Appendix. The number of n-th order energy coefficients allowed by symmetry

A.1 Premises

Consider the family of Hamiltonians

H(λ) = H₀ + V(λ),  V(λ) = Σⱼ λⱼVⱼ,  (A1)

with d real parameters λ = (λ₁, λ₂, …). Three premises are used.

(i) H₀ is self-adjoint and has an isolated, non-degenerate eigenvalue E⁽⁰⁾ with normalised eigenvector |0⟩.

(ii) The Vⱼ are Hermitian, linearly independent and bounded relative to H₀.

(iii) A finite group G with |G| elements is represented by unitary operators U(g) that leave H₀ unchanged and transform the Vⱼ among themselves:

U(g)H₀U(g)† = H₀,  U(g)VⱼU(g)† = Σₗ Vₗ Dₗⱼ(g).  (A2)

Because the Vⱼ are linearly independent, the matrices D(g) are fixed by (A2). Applying two group elements in succession gives D(gh) = D(g)D(h), so the matrices form a representation, called Γ, with character χ(g) = tr D(g). Taking the adjoint of (A2) shows that they are real. Averaging a scalar product over G gives an invariant one, and we choose the Vⱼ so that this product is the standard one; the D(g) are then orthogonal. Multiplying (A2) by λⱼ and summing gives

U(g)V(λ)U(g)† = V(D(g)λ).  (A3)

By (i) and (ii) the Rellich–Kato theorem applies. For sufficiently small λ, H(λ) has a single eigenvalue E(λ) in a fixed neighbourhood of E⁽⁰⁾, and this eigenvalue and its eigenvector are analytic in λ. All statements below concern this branch and its Taylor series about λ = 0.

A.2 The n-th order energy is a homogeneous polynomial

Write E = Σₙ E⁽ⁿ⁾ and ψ = Σₙ ψ⁽ⁿ⁾, where n counts the powers of V. We use intermediate normalisation: ψ⁽⁰⁾ = |0⟩ and ⟨0|ψ⁽ⁿ⁾⟩ = 0 for n ≥ 1. The terms of order n in the eigenvalue equation are

(E⁽⁰⁾ − H₀)ψ⁽ⁿ⁾ = Vψ⁽ⁿ⁻¹⁾ − Σᵣ E⁽ʳ⁾ψ⁽ⁿ⁻ʳ⁾,  r = 1, …, n.

Define the reduced resolvent R as the inverse of E⁽⁰⁾ − H₀ on the space orthogonal to |0⟩, with R|0⟩ = 0. It exists because the level is isolated and non-degenerate. Projecting the equation on ⟨0|, and applying R to it, gives the Rayleigh–Schrödinger recursion

E⁽ⁿ⁾ = ⟨0|V|ψ⁽ⁿ⁻¹⁾⟩,  (A4)

ψ⁽ⁿ⁾ = R[Vψ⁽ⁿ⁻¹⁾ − Σᵣ E⁽ʳ⁾ψ⁽ⁿ⁻ʳ⁾],  r = 1, …, n − 1.  (A5)

V is linear in λ, and R does not depend on λ. By induction, E⁽ⁿ⁾ and ψ⁽ⁿ⁾ are homogeneous polynomials of degree n in the λⱼ. The coefficients of E⁽ⁿ⁾ are real, since E(λ) is real for real λ. Before symmetry is used there is one coefficient for each monomial of degree n, which makes (n + d − 1)!/[n!(d − 1)!] in all.

The explicit orders are needed below for the case E⁽¹⁾ = 0. Then (A5) gives ψ⁽¹⁾ = RV|0⟩, ψ⁽²⁾ = RVψ⁽¹⁾ and ψ⁽³⁾ = R[Vψ⁽²⁾ − E⁽²⁾ψ⁽¹⁾]. Inserting these in (A4) and using ⟨0|VR = ⟨ψ⁽¹⁾| gives

E⁽²⁾ = ⟨0|V|ψ⁽¹⁾⟩,
E⁽³⁾ = ⟨ψ⁽¹⁾|V|ψ⁽¹⁾⟩,
E⁽⁴⁾ = ⟨ψ⁽¹⁾|VRV|ψ⁽¹⁾⟩ − E⁽²⁾⟨ψ⁽¹⁾|ψ⁽¹⁾⟩.  (A6)

A.3 The polynomial is invariant

Fix g and write U and D for U(g) and D(g). Since U commutes with H₀, the vector U|0⟩ is an eigenvector of H₀ with eigenvalue E⁽⁰⁾. The level is non-degenerate, so

U|0⟩ = η|0⟩,  ⟨0|U = η⟨0|,  |η| = 1.

Hence U commutes with |0⟩⟨0| as well as with H₀, and therefore with R. We claim that at every order

E⁽ⁿ⁾(Dλ) = E⁽ⁿ⁾(λ),  ψ⁽ⁿ⁾(Dλ) = η* Uψ⁽ⁿ⁾(λ),  (A7)

where the asterisk denotes the complex conjugate. Both statements hold for n = 0. Suppose that they hold up to order n − 1. Then (A3) and (A4) give

E⁽ⁿ⁾(Dλ) = η* ⟨0|UV(λ)U†U|ψ⁽ⁿ⁻¹⁾(λ)⟩ = η*η E⁽ⁿ⁾(λ) = E⁽ⁿ⁾(λ).

In (A5), evaluated at Dλ, every term in the bracket equals η*U times the same term evaluated at λ. Moving U to the left of R gives the second statement at order n and completes the induction.

Thus E⁽ⁿ⁾ is an invariant polynomial of degree n. The phase η has cancelled, so the conclusion is the same for every one-dimensional representation to which |0⟩ may belong.

A.4 Counting the invariant polynomials

The group acts on homogeneous polynomials f of degree n by

(g·f)(λ) = f(D(g)⁻¹λ).

Each such polynomial corresponds to one symmetric tensor of rank n, and since D is orthogonal each index of this tensor transforms with D. The action is therefore the symmetric power SymⁿΓ. Denote its character by χₙ(g), and define the group average

Πf = (1/|G|) Σ_g g·f.

Multiplication by a fixed element permutes the group, so Πf is invariant for every f. If f is already invariant, Πf = f. Hence Π² = Π, and the range of Π is the space of invariants. The eigenvalues of a projector are 0 and 1, so its trace equals the dimension of its range. This dimension is

Nₙ = (1/|G|) Σ_g χₙ(g),  (A8)

the multiplicity of the identity representation in SymⁿΓ. In the basis of monomials Π is a real matrix, so its range has a basis of Nₙ real polynomials fₙ,₁, fₙ,₂, …. By (A7),

E⁽ⁿ⁾(λ) = Σₐ cₙ,ₐ fₙ,ₐ(λ),  a = 1, …, Nₙ,  (A9)

with real coefficients cₙ,ₐ. The polynomials are fixed by G and Γ, and the operators H₀ and Vⱼ enter through the coefficients. If Nₙ = 0, the n-th order energy vanishes identically.

It remains to express χₙ through χ. The orthogonal matrix D(g) can be diagonalised over the complex numbers, with eigenvalues z₁, z₂, … of modulus one. Because D(g) is real, their inverses, which are their complex conjugates, form the same set with the same multiplicities. In the coordinates that diagonalise D(g), every monomial is an eigenfunction of the action of g, and its eigenvalue is a product of n of these inverses. The trace χₙ(g) is therefore the sum of all monomials of degree n in the zⱼ. Multiplying by tⁿ and summing over n, for |t| < 1, gives one geometric series for each eigenvalue:

Σₙ χₙ(g)tⁿ = ∏ⱼ 1/(1 − zⱼt) = 1/det[1 − tD(g)].  (A10)

The sum of the r-th powers of the zⱼ is tr D(g)ʳ = χ(gʳ). Expanding each −ln(1 − zⱼt) thus shows that the logarithm of (A10) is Σᵣ χ(gʳ)tʳ/r, with r ≥ 1. Differentiate with respect to t, multiply by the series (A10) and compare the coefficients of tⁿ⁻¹. The result is the recursion

n χₙ(g) = Σᵣ χ(gʳ) χₙ₋ᵣ(g),  r = 1, …, n,  χ₀ = 1.  (A11)

For n = 1 it gives χ₁ = χ. For n = 2 it reads 2χ₂(g) = χ(g)² + χ(g²), and for n = 3 it reads 3χ₃(g) = χ(g)χ₂(g) + χ(g²)χ(g) + χ(g³). Substituting each result in the next, and continuing to n = 4, we obtain

χ₂(g) = [χ(g)² + χ(g²)]/2,  (A12)

χ₃(g) = [χ(g)³ + 3χ(g)χ(g²) + 2χ(g³)]/6,  (A13)

χ₄(g) = [χ(g)⁴ + 6χ(g)²χ(g²) + 3χ(g²)² + 8χ(g)χ(g³) + 6χ(g⁴)]/24.  (A14)

Averaging (A10) over the group collects all orders in Molien's formula,

Σₙ Nₙtⁿ = (1/|G|) Σ_g 1/det[1 − tD(g)].  (A15)

A.5 The sense in which the coefficients are independent

For a particular system, (A9) makes Nₙ an upper bound on the number of non-vanishing coefficients. We now show that premises (i) to (iii) impose no further linear relation on them: every invariant f of degree n is a linear combination of n-th order energies of systems that obey the premises. For n = 1, adding f(λ)|0⟩⟨0| to V changes E⁽¹⁾ by f, which proves the statement.

For n ≥ 2, let F be the invariant symmetric tensor whose full contraction with n factors λ is f(λ). Take as Hilbert space the direct sum of the tensor spaces of ranks 0, 1, …, n − 1, with D acting on each index. Let H₀ be zero on rank 0, which is the state |0⟩, and equal to a constant Δ > 0 on the other ranks. Define an operator L(λ) that sends a tensor x of rank below n − 1 to x⊗λ, and a tensor x of rank n − 1 to the scalar ε F·(x⊗λ). Here ε is small and real, and the dot denotes full contraction. The operator V = L + L† is linear in λ and obeys (A3), because F is invariant.

The ranks now form a ring with n links, one of which carries the factor ε. By (A4) and (A5), each term of E⁽ⁿ⁾ is a product of amplitudes of closed paths that start at rank 0 and have n steps in total. A closed path that crosses the marked link once must go round the ring, which takes at least n steps. The part of E⁽ⁿ⁾ linear in ε therefore comes from the two direct circuits, one in each sense. Each contributes εf(λ) and n − 1 factors −1/Δ from R, so this part is

2εf(λ)/(−Δ)ⁿ⁻¹.

E⁽ⁿ⁾ is a polynomial in ε, and a coefficient of a polynomial is a linear combination of its values at finitely many points. Hence f is a linear combination of attainable n-th order energies. These energies span the whole Nₙ-dimensional space of invariants.

A.6 Time reversal

The count (A8) uses the unitary operators U(g). An antiunitary symmetry is an additional premise, which we take in the following form.

(iv) An antiunitary operator Θ commutes with H₀ and reverses every perturbing operator: ΘVⱼΘ⁻¹ = −Vⱼ.

Since the λⱼ are real, ΘH(λ)Θ⁻¹ = H(−λ). If ψ is an eigenvector of H(λ) with the real eigenvalue E(λ), then Θψ is an eigenvector of H(−λ) with the same eigenvalue. There is a single eigenvalue near E⁽⁰⁾, so E(−λ) = E(λ). A homogeneous polynomial of degree n acquires the factor (−1)ⁿ under λ → −λ. The condition thus removes every odd order and places no restriction on the invariants of even degree. Under (i) to (iv) the number of allowed coefficients is

Nₙ′ = Nₙ for even n,  Nₙ′ = 0 for odd n.  (A16)

A.7 The Γ₁ conduction band of a zinc blende crystal

Take a spinless electron of mass m₀ in a real, bounded, local potential with the symmetry of the zinc blende lattice. With the origin on an atom, the potential is invariant under the point group Td. The periodic part of a Bloch function of wave vector k is an eigenfunction of

H(k) = H₀ + (ħ/m₀) k·p + ħ²k²/(2m₀),  (A17)

where p is the momentum operator and H₀ is the crystal Hamiltonian acting on lattice-periodic functions. We take the conduction level at k = 0 to be non-degenerate and of the identity representation, written Γ₁. The last term of (A17) is a multiple of the unit operator and adds directly to the energy. The middle term has the form (A1), with λ = k and Vⱼ = ħpⱼ/m₀. Complex conjugation leaves H₀ unchanged and reverses p, so (iv) holds.

The components of p transform as a polar vector, so Γ is the vector representation, written Γ₁₅. In the cubic axes, with k = (k₁, k₂, k₃), its 24 matrices permute the three axes and reverse an even number of them. They fall into five classes, with these eigenvalues:

the identity e: 1, 1, 1;
8 threefold rotations C₃: 1, exp(2πi/3), exp(−2πi/3);
3 twofold rotations C₂: 1, −1, −1;
6 fourfold rotoreflections S₄: −1, i, −i;
6 reflections σ: 1, 1, −1.

Sums of powers of the eigenvalues give the first four rows of the following table, and (A12) to (A14) give the last three.

```
            e    8C₃   3C₂   6S₄   6σ
χ(g)        3     0    −1    −1     1
χ(g²)       3     0     3    −1     3
χ(g³)       3     3    −1    −1     1
χ(g⁴)       3     0     3     3     3
χ₂(g)       6     0     2     0     2
χ₃(g)      10     1    −2     0     2
χ₄(g)      15     0     3     1     3
```

Weighting each class by its number of elements in (A8) gives

N₁ = (3 + 0 − 3 − 6 + 6)/24 = 0,
N₂ = (6 + 0 + 6 + 0 + 12)/24 = 1,
N₃ = (10 + 8 − 6 + 0 + 12)/24 = 1,
N₄ = (15 + 0 + 9 + 6 + 18)/24 = 2.

For the five classes, det[1 − tD] equals (1 − t)³, 1 − t³, (1 − t)(1 + t)², (1 + t)(1 + t²) and (1 − t)²(1 + t). Bringing the five terms of (A15) to a common denominator gives

Σₙ Nₙtⁿ = 1/[(1 − t²)(1 − t³)(1 − t⁴)] = 1 + t² + t³ + 2t⁴ + t⁵ + 3t⁶ + ….  (A18)

Three polynomials are unchanged by permutations of the axes and by an even number of sign changes:

k² = k₁² + k₂² + k₃²,
T = k₁k₂k₃,
W = k₁²k₂² + k₂²k₃² + k₃²k₁².

The polynomials k², W and T² are the elementary symmetric functions of k₁², k₂² and k₃², and so are algebraically independent. Even and odd powers of T have opposite parity under k → −k. Products of powers of k², T and W are therefore linearly independent. Since the three factors have degrees 2, 3 and 4, the number of products of degree n is the coefficient of tⁿ in (A18). The products are thus a basis of the invariants at every order.

The point group allows the cubic term T and the fifth-order term k²T, and time reversal removes both by (A16). Measured from the band edge, the dispersion is

E(k) = Ak² + Bk⁴ + CW + O(k⁶),  (A19)

with k⁴ = (k²)². The second order has one coefficient, so the effective mass is isotropic. The 15 monomials of fourth order carry two coefficients: B, an isotropic non-parabolicity, and C, the lowest allowed dependence on direction, or warping. The sixth order has three coefficients, those of k⁶, k²W and T².

Along [1 0 0], [1 1 0] and [1 1 1], W/k⁴ equals 0, 1/4 and 1/3. At a common length of k the isotropic terms cancel in energy differences between these directions. If C ≠ 0, the existence of a single warping coefficient at fourth order therefore fixes the ratio

ρ = (E[1 1 1] − E[1 0 0])/(E[1 1 0] − E[1 0 0]) = 4/3 + O(k²),  (A20)

whatever the values of the matrix elements.

A.8 Numerical illustration: a seven-level model

The model has a Γ₁ state s at energy zero, a Γ₁₅ valence triplet vⱼ at −Δv and a Γ₁₅ upper conduction triplet cⱼ at +Δc, with both gaps positive. The perturbation is defined by

⟨s|V|vⱼ⟩ = iPkⱼ,  ⟨s|V|cⱼ⟩ = iP′kⱼ,  ⟨vⱼ|V|cₗ⟩ = iQMⱼₗ,  (A21)

and their Hermitian conjugates, with P, P′ and Q real and all other elements zero. The symmetric matrix Mⱼₗ = ∂²T/∂kⱼ∂kₗ has zero diagonal and M₁₂ = k₃, M₂₃ = k₁, M₃₁ = k₂. As the matrix of second derivatives of an invariant, it satisfies M(Dk) = DM(k)Dᵀ. Hence (A3) holds when U leaves s unchanged and acts as D on each triplet. H₀ is real and V is purely imaginary, so complex conjugation satisfies (iv).

Write a state as (s component; v components; c components). The resolvent R equals 1/Δv on the valence triplet and −1/Δc on the upper triplet. We have E⁽¹⁾ = 0 and V|s⟩ = (0; −iPk; −iP′k), so

ψ⁽¹⁾ = (0; −iPk/Δv; iP′k/Δc).

Introduce w = (k₂k₃, k₃k₁, k₁k₂), for which Mk = 2w, k·w = 3T and w·w = W. Then

Vψ⁽¹⁾ = (A₀k²; −2QP′w/Δc; −2QPw/Δv),  A₀ = P²/Δv − P′²/Δc.

By (A6), E⁽²⁾ = A₀k². In E⁽³⁾ the valence triplet contributes −6iPP′QT/(ΔvΔc) and the upper triplet the opposite amount, so E⁽³⁾ = 0, as (A16) requires. An added element ⟨vⱼ|V|vₗ⟩ = Q′Mⱼₗ with real Q′ would preserve (A3) and leave ψ⁽¹⁾ unchanged, but would violate (iv). It would give E⁽³⁾ = 6Q′P²T/Δv², the one cubic invariant counted by N₃. We keep Q′ = 0.

The two quantities needed at fourth order are

⟨ψ⁽¹⁾|VRV|ψ⁽¹⁾⟩ = 4Q²W[P′²/(ΔvΔc²) − P²/(Δv²Δc)] = −4Q²A₀W/(ΔvΔc),

⟨ψ⁽¹⁾|ψ⁽¹⁾⟩ = (P²/Δv² + P′²/Δc²)k².

Inserting them in (A6) and restoring the free-electron term gives the form (A19), with

A = ħ²/(2m₀) + A₀,
B = −A₀(P²/Δv² + P′²/Δc²),
C = −4Q²A₀/(ΔvΔc).  (A22)

The coupling Q enters C and not B, so for A₀ ≠ 0 the two can be varied separately, and the model attains the count N₄′ = 2.

We assume the round model parameters Δv = 1.5 eV, Δc = 3 eV, P = 1 eV nm, P′ = 0.4 eV nm and Q = 0.8 eV nm; the numbers that follow belong to this model. Equation (A22) gives

A = 0.651 eV nm²,  B = −0.283 eV nm⁴,  C = −0.349 eV nm⁴.

The effective mass ħ²/(∂²E/∂k²) at k = 0 is 0.0585 m₀. Since C is negative, the fourth-order energy at fixed length of k is lower along [1 1 1] than along [1 0 0].

The table compares the series at |k| = 0.2 nm⁻¹ with the conduction eigenvalue of the 7 × 7 matrix H₀ + V, which is the fourth in ascending order. All entries include the free-electron term and are in meV.

```
direction   second order   through fourth order   eigenvalue
[1 0 0]     26.057         25.604                 25.618
[1 1 0]     26.057         25.464                 25.486
[1 1 1]     26.057         25.418                 25.442
```

Along [1 1 1] the eigenvalue differs from the fourth-order result by 0.0240 meV. Halving |k| divides this difference by 61.7, close to the factor 64 of a sixth-order remainder. The ratio ρ formed from the eigenvalues is 1.3309 at |k| = 0.2 nm⁻¹, 1.3327 at half that length and 1.3332 at a quarter of it. It approaches the value 4/3 of (A20), which follows from the count of one warping coefficient at fourth order.

The conduction eigenvalue is compared with the fourth-order result in the figure, which shows (E − Ak²)/k⁴ against |k| along the three directions for the same model parameters. As k → 0 the curves approach the horizontal lines B, B + C/4 and B + C/3, so two coefficients fix all three limits. The departure from these lines starts in proportion to k² and comes from the sixth and higher orders.

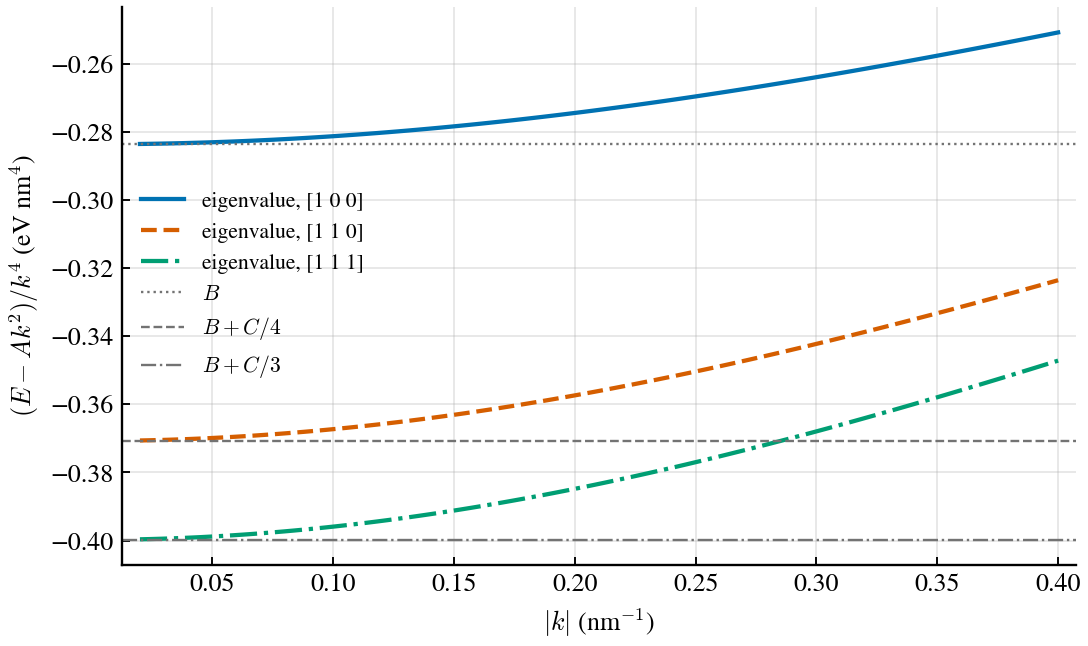

